# The two transitions of clock models: limits and scaling

## 1. The model and its dimensionless groups

An angle $\theta(\mathbf r)$, defined modulo $2\pi$ on a plane, is in classical thermal equilibrium with the energy

$$E=\int d^2r\left[\frac J2(\nabla\theta)^2-g\cos p\theta\right].\tag{1}$$

The stiffness $J$ is an energy, the anisotropy $g>0$ is an energy per area, and the integer $p\ge2$ counts the preferred directions. The short-distance cutoff is $a$ and the sample size is $L$. Vortices, around which $\theta$ winds by $\pm2\pi$, have core energy $E_c$.

**Predict.** How many dimensionless groups are there besides $p$?

The six quantities $J,g,E_c,k_BT,a,L$ contain two dimensions, energy and length, which leaves four groups:

$$K=\frac{J}{k_BT},\qquad y_p=\frac{ga^2}{2k_BT},\qquad y_v=e^{-E_c/k_BT},\qquad \Lambda=\ln\frac La .$$

The fugacities $y_p$ and $y_v$ are the weights, per cell of area $a^2$, of one factor $e^{\pm ip\theta}$ in the expanded Boltzmann weight and of one vortex. The reduced field multiplying $\cos p\theta$ is $h_p=2y_p$.

Near a minimum the energy density is $\frac J2[(\nabla\theta)^2+\theta^2/w_0^2]$ plus a constant, with the pinning length

$$w_0=\sqrt{\frac{J}{p^2g}} .$$

Weak anisotropy means $w_0\gg a$. The crossover to strong anisotropy lies at $ga^2\approx J/p^2$.

## 2. Which perturbation grows?

With both fugacities zero, equipartition gives the mode of wave number $q$ the variance $1/(Kq^2)$. Summing the modes gives $\langle[\theta(\mathbf r)-\theta(0)]^2\rangle=\ln(r/a)/(\pi K)$ for $r\gg a$, with the additive constant absorbed into $a$. The Gaussian average is then

$$\langle e^{i\theta(\mathbf r)}e^{-i\theta(0)}\rangle=(r/a)^{-\eta},\qquad \eta=\frac1{2\pi K}.$$

**Predict.** When the cutoff is raised to $ae^{\ell}$, does $y_p$ grow?

Two effects compete. The cell area gains a factor $e^{2\ell}$. The removed modes have variance $\ell/(2\pi K)$, so averaging over them multiplies $\cos p\theta$ by $e^{-p^2\ell/(4\pi K)}$.

A vortex has $|\nabla\theta|=1/r$, hence energy $E_c+\pi J\Lambda$. With $e^{2\Lambda}$ possible positions, its total weight is $y_ve^{(2-\pi K)\Lambda}$. The two eigenvalues are therefore

$$\lambda_p=2-x_p,\quad x_p=\frac{p^2}{4\pi K};\qquad \lambda_v=2-x_v,\quad x_v=\pi K.\tag{2}$$

**Predict.** Can both be negative?

The product $x_px_v=p^2/4$ is independent of $K$. Both factors can exceed two if $p>4$. For $p<4$ at least one perturbation grows at every $K$. For $p>4$ there is a critical phase, whose long-distance stiffness $K_R$ obeys

$$\frac2\pi\le K_R\le\frac{p^2}{8\pi},\qquad\text{so}\qquad \frac4{p^2}\le\eta\le\frac14 .\tag{3}$$

On its cold side the anisotropy grows and locks $\theta$; on its hot side vortices unbind. For vanishing fugacities the edges are

$$k_BT_1^0=\frac{8\pi J}{p^2},\qquad k_BT_2^0=\frac{\pi J}{2}.$$

Their ratio $16/p^2$ reaches one at $p=4$ and tends to zero at large $p$.

## 3. Screening and duality

Take $y_p,y_v\ll1$ and impose a slowly varying gradient $\mathbf s=\nabla\theta$. A pair of opposite factors $e^{\pm ip\theta}$ at separation $\mathbf r$, with $r\approx a$, has weight $y_p^2e^{ip\,\mathbf s\cdot\mathbf r}$. A vortex pair has weight $y_v^2e^{2\pi K(\mathbf s\times\mathbf r)_z}$.

**Predict.** One exponent is imaginary and the other real. Which pair stiffens the system?

Integrate over the shell $a<r<a(1+d\ell)$. At order $s^2$, the logarithm of the partition function gains $(-\frac12\pi p^2y_p^2+2\pi^3K^2y_v^2)s^2d\ell$ per unit area. Equating this to $-\frac12s^2dK$ gives

$$\frac{d\ln K}{d\ell}=4\pi^2\left(x_py_p^2-x_vy_v^2\right),\qquad \frac{dy_p}{d\ell}=\lambda_py_p,\qquad \frac{dy_v}{d\ell}=\lambda_vy_v.\tag{4}$$

Anisotropy raises the stiffness and vortices lower it. The flow is unchanged by the duality

$$K\to K'=\frac{p^2}{4\pi^2K},\qquad y_p\leftrightarrow y_v,\tag{5}$$

which exchanges $x_p$ with $x_v$ and swaps the edges of (3). At the self-dual point, $K_*=p/(2\pi)$ with $y_p=y_v$, the stiffness does not flow. For $p>4$ the fugacities decay there, and $\eta=1/p$.

Inside the critical phase, insert $y(\ell)=ye^{(2-x)\ell}$ into (4) and integrate to infinity. The leading correction is

$$\ln\frac{K_R}{K}=2\pi^2\left[\frac{x_py_p^2}{x_p-2}-\frac{x_vy_v^2}{x_v-2}\right],\tag{6}$$

provided the resulting change in each $x$ is small compared with $x-2$.

## 4. Strong anisotropy: the Villain clock model

For $w_0\ll a$ and $y_p\gg1$, put the angles on a square lattice of spacing $a$. The site weight $e^{2y_p\cos p\theta}$ confines each angle to one of $p$ wells, with residual variance $1/(2p^2y_p)=w_0^2/(Ka^2)$. As $g\to\infty$ the angles become $2\pi n/p$ with integer $n$. For an angle difference $\phi$ across a bond, choose the Villain weight

$$V_K(\phi)=\sum_{m=-\infty}^{\infty}e^{-K(\phi-2\pi m)^2/2}.$$

**Predict.** Does (5) survive, although $y_p$ is no longer small?

Poisson summation gives

$$\sum_{n=0}^{p-1}V_K\!\left(\frac{2\pi n}{p}\right)e^{-2\pi ink/p}=\frac{p}{\sqrt{2\pi K}}\,V_{K'}\!\left(\frac{2\pi k}{p}\right).\tag{7}$$

Expand every bond in these Fourier components. Summing over the site angles forces the bond integers $k$ to have zero divergence modulo $p$, so they are differences of clock variables on the dual lattice. Up to boundary terms and a smooth factor, the partition functions at $K$ and $K'$ agree.

If the model has two transitions, their couplings therefore satisfy $K_1K_2=p^2/(4\pi^2)$. For $p\ge4$, if at $K_*$ it is in a Gaussian critical state with $\eta=1/(2\pi K_R)$, and duality acts on $K_R$ as in (5), then $K_R=K_*$ and again $\eta=1/p$.

## 5. The marginal case $p=4$

Both eigenvalues vanish at $K=2/\pi$. Put $u=2-x_v$, $z_v=4\pi y_v$ and $z_p=4\pi y_p$. To second order in these variables, (4) becomes

$$\frac{du}{d\ell}=z_v^2-z_p^2,\qquad \frac{dz_v}{d\ell}=uz_v,\qquad \frac{dz_p}{d\ell}=-uz_p .$$

**Predict.** Is the fixed point isolated?

Every point with $u=0$ and $z_v=z_p=z_*$ is fixed. Near one of them, $\delta=z_v-z_p$ obeys $du/d\ell=2z_*\delta$ and $d\delta/d\ell=2z_*u$, with eigenvalues $\pm2z_*$. The correlation-length exponent $\nu$ is the inverse of the positive eigenvalue. Since $z_vz_p$ is conserved, the starting fugacities determine it:

$$\nu=\frac1{2z_*}=\frac{1}{8\pi\sqrt{y_vy_p}} .$$

Thus $\nu$ varies continuously with the anisotropy, while $\eta=1/4$ at this order.

## 6. The two edges for $p>4$

Near either edge one fugacity is marginal. The other decays and, by (6), shifts $K$ at second order. Take its square to be much smaller than the marginal fugacity, and drop it. For the marginal one put $u=2-x$ and $z=4\pi y$. At both edges (4) reduces to the Kosterlitz–Thouless (KT) equations

$$\frac{du}{d\ell}=z^2,\qquad \frac{dz}{d\ell}=uz .$$

They conserve $u^2-z^2$. The transition is the trajectory $u=-z$, which ends at the origin, so its starting values obey $x=2+4\pi y$.

**Predict.** Do finite fugacities widen or narrow the critical phase?

Insert $x_p=2\,(T/T_1^0)$ and $x_v=2\,(T_2^0/T)$, and evaluate each fugacity at the uncorrected edge. To first order,

$$T_1=T_1^0\left(1+\frac{a^2}{8w_0^2}\right),\qquad T_2=T_2^0\left(1-2\pi e^{-2E_c/\pi J}\right).\tag{8}$$

With $y_v^2\ll y_p$ at the lower edge and $y_p^2\ll y_v$ at the upper, the phase thus narrows from both sides. The lower shift equals $\pi ga^2/k_B$. The upper shift falls exponentially with $E_c/J$. Its relative size reaches one at $E_c=\frac{\pi J}{2}\ln(2\pi)$, which bounds the expansion.

Outside the phase, start from $u_0,z_0$ and define the correlation length $\xi=ae^{\ell_*}$ by the scale at which $u$ diverges:

$$\ell_*=\int_{u_0}^\infty\frac{du}{u^2+z_0^2-u_0^2}=\frac{\arccos(u_0/z_0)}{\sqrt{z_0^2-u_0^2}}.$$

For $u_0>z_0$ this continues to $\operatorname{arcosh}(u_0/z_0)/\sqrt{u_0^2-z_0^2}$. The distance from the transition is $\epsilon=u_0+z_0$. To leading order in the fugacity, $\epsilon=2|t|$, where $t=T/T_i-1$ and $T_i$ is the nearer transition temperature. The two limits are

$$\ell_*\simeq\frac{\pi}{\sqrt{2z_0\epsilon}}-\frac1{z_0}\quad(\epsilon\ll z_0),\qquad \ell_*\simeq\frac1{u_0}\ln\frac{2u_0}{z_0}\quad(z_0\ll u_0\ll1).\tag{9}$$

The first is the KT essential singularity. The second is a power law, $\xi\propto y^{-1/\lambda}$. They cross over at $\epsilon=z_0$, that is at $T=T_i^0$, where $\ell_*=\pi/(2z_0)$.

## 7. Low and high temperature

For $T<T_1^0$ and weak anisotropy, adopt a self-consistent harmonic approximation: no vortices, fixed $K$, and Gaussian fluctuations between the lengths $a$ and $\xi\gg a$.

**Predict.** Does heating lengthen or shorten the pinning length?

Fluctuations reduce the curvature of the wells by $\langle\cos p\theta\rangle=(\xi/a)^{-x_p}$. Self-consistency requires $\xi^{-2}=w_0^{-2}(\xi/a)^{-x_p}$. With $\tau=T/T_1^0$,

$$\xi=a\left(\frac{w_0}{a}\right)^{1/(1-\tau)}=w_0\left[1+\tau\ln\frac{w_0}{a}+O(\tau^2)\right].\tag{10}$$

Heating lengthens it, and $\xi\propto g^{-1/\lambda_p}$ agrees with the power law in (9). The crossover from $\xi\approx w_0$, defined by $\xi=e\,w_0$, lies at $\tau=1/[1+\ln(w_0/a)]$. The order parameter is

$$M=\langle\cos\theta\rangle=(\xi/a)^{-2\tau/p^2}=1-\frac{2\tau}{p^2}\ln\frac{w_0}{a}+O(\tau^2).$$

At fixed temperature it scales as $M\propto g^{1/(8\pi K-p^2)}$.

For $K\to0$, use the Villain clock model with $p>4$. By (7), a bond with $k=\pm1$ has relative weight $b\simeq e^{-K^{-1}/2}$. A correlation between two sites requires a chain of such bonds joining them. Along a lattice axis each step costs $b$ and may be followed by a sideways step in either direction, giving $b(1+2b+\dots)$ per spacing. Hence

$$\frac a\xi\simeq\frac{K^{-1}}{2}-2e^{-K^{-1}/2} .$$

## 8. Finite size

**Predict.** How fast do the apparent edges approach their limits as $L$ grows?

For a first estimate, adopt the fixed-$K$ approximation, which omits the screening in (4). Within it, define a lower crossover $T_-$ by $\xi=L$ in (10), which requires $L>w_0$. Define an upper crossover $T_+$ by unit weight for a free vortex, $y_ve^{\lambda_v\Lambda}=1$. Then

$$T_-=T_1^0\left[1-\frac{\ln(w_0/a)}{\Lambda}\right],\qquad T_+=T_2^0+\frac{E_c}{2k_B\Lambda}.\tag{11}$$

Both estimates approach the uncorrected edges as $1/\ln L$. With screening included and $z_0\Lambda\gg1$ at the edge, setting $\ell_*=\Lambda$ in the first form of (9) gives $|t|\simeq\pi^2/(4z_0\Lambda^2)$ instead. The crossover to this regime lies at $\Lambda\approx\pi/(2z_0)$.

## 9. Numbers for a six-fold monolayer

Represent a NiPS₃ monolayer with six-fold in-plane anisotropy by (1), with $p=6$ and $\theta$ the direction of the magnetic order. Assume $J$ = 10 meV, $ga^2$ = 0.001 meV, $E_c$ = 100 meV, $a$ = 0.6 nm and $L$ = 1000 nm. All five are model parameters, so the results belong to the model and are not measured properties of NiPS₃.

The pinning length is $w_0$ = 10 nm, which puts the model in the weak-anisotropy regime. By (3), $\eta$ runs from $1/9$ to $1/4$.

| Quantity | Lower edge | Upper edge |
|---|---|---|
| Uncorrected temperature $T_i^0$ | 81.0 K | 182 K |
| Marginal fugacity at $T_i^0$ | 7.16 × 10⁻⁵ | 0.00172 |
| First-order shift, from (8) | 0.0365 K | −1.97 K |
| Crossover scale $\pi/(2z_0)$ | 1750 | 72.7 |
| Fixed-$K$ estimate of the finite-size crossover, from (11) | 50.3 K | 260 K |

The stiffness equals $K_*$ at $\sqrt{T_1^0T_2^0}$ = 122 K. The fugacities are unequal there, and (6) puts $\eta$ above $1/6$ by the fraction 1.7 × 10⁻⁷.

The low-temperature crossover lies at 21.2 K. At $\tau=1/2$, (10) gives $\xi$ = 167 nm, and $M$ = 0.855.

Here $\Lambda$ = 7.42, smaller than $\pi/(2z_0)$ at both edges. On approaching either transition from outside, $\xi$ therefore exceeds the sample size before the essential singularity sets in.

The plot below compares the full $\ell_*$ with the leading KT term $\pi/\sqrt{2z_0\epsilon}$ of (9), taking $\epsilon=2|t|$ and holding $z_0$ fixed at 9.00 × 10⁻⁴ for the lower edge and 0.0216 for the upper. At each edge the two curves merge only well to the left of the vertical line $\epsilon=z_0$. Over the whole range shown, $\ell_*$ already exceeds the sample's $\Lambda$ = 7.42.

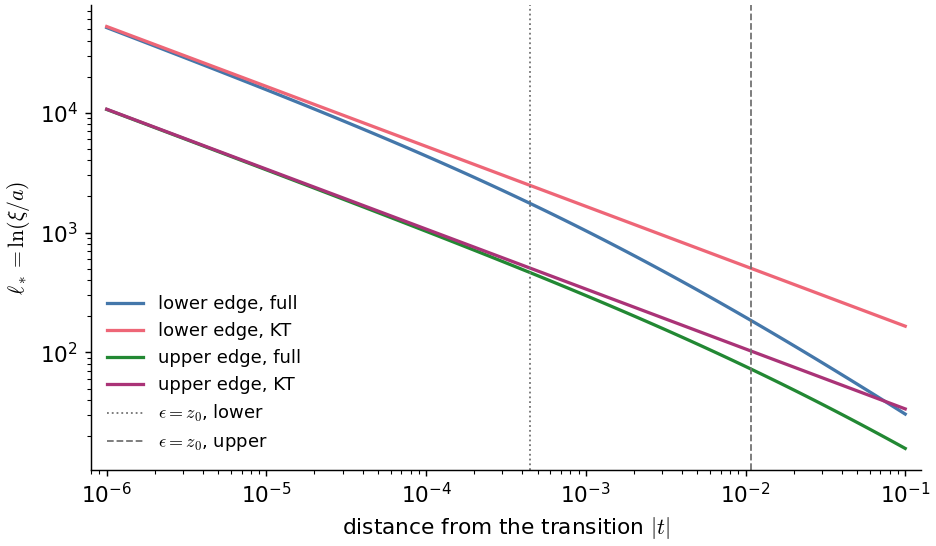

**Predict.** If $g$ is reduced a hundredfold, which moves more, $T_1$ or $T_-$?

By (8), $T_1$ falls by 0.0361 K. The length $w_0$ grows tenfold, so by (11) $T_-$ falls by the larger amount $T_1^0\ln10/\Lambda$ = 25.1 K. For these parameters the lower transition is set by $J$ and $p$, while the finite-size crossover depends logarithmically on $g$.